# Backscattering between two mixed states

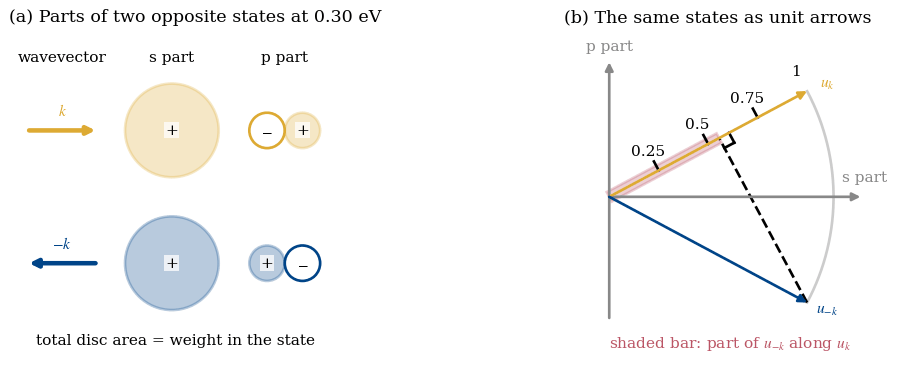

An electron sits 0.30 eV above the conduction-band edge of a semiconductor with a 0.75 eV gap. In a four-function band model without spin-orbit coupling, the cell-periodic part $u$ of its wave function mixes an s function with a p function directed along the wavevector $k$.

1. **Disc areas, panel (a):** these give the weights of the s and p parts. Compare the two rows.
2. **Signs, panel (a):** follow the + lobe of the p part as the wavevector reverses.
3. **Arrows, panel (b):** each state becomes a unit arrow. Its components are amplitudes, so their squares are the weights in (a).
4. **Shaded bar, panel (b):** the dashed perpendicular marks off the overlap of $u_{-k}$ with $u_k$.

A static potential, smooth on the scale of a unit cell, scatters the electron from $k$ to $-k$. Its squared matrix element is that of a pure plane wave, for the same Fourier component of the potential, multiplied by a factor $F$.

**Roughly how large is $F$?**

- **A.** 0, because Bloch states with different wavevectors are orthogonal
- **B.** 0.3, because the p parts oppose the s parts in the overlap
- **C.** 0.6, because only the s parts contribute to the overlap
- **D.** 1, because both states have the same s and p weights

## Answer: B

Read the scale where the shaded bar ends, then square the reading: the matrix element contains the overlap once, and $F$ contains it twice.

The bar is this short because p character costs overlap twice. Its weight is missing from the s contribution, and the reversed p part then subtracts the same weight again. The unshaded stretch from the end of the bar to the tip of $u_k$ is therefore *twice* the p weight. Halve it and you have the share of the p discs in (a). A modest admixture thus removes about two thirds of the squared matrix element.

## Why the others fail

**A.** The complete Bloch states are orthogonal, but the potential supplies the wavevector change $-2k$. What remains is the overlap of the cell-periodic parts, and their arrows are not perpendicular. They would be if the s and p weights were equal.

**C.** Dropping the p parts counts their cost only once. The bar would then end halfway between its present end and the tip, near 0.78, whose square is 0.6.

**D.** Equal weights fix only the sizes of the arrow components. The opposite p sign puts the arrows on different sides of the s axis, so they do not coincide.

Adding a spin-orbit splitting of 0.33 eV and the free-electron kinetic term raises $F$ to about 0.35, which leaves B the closest choice.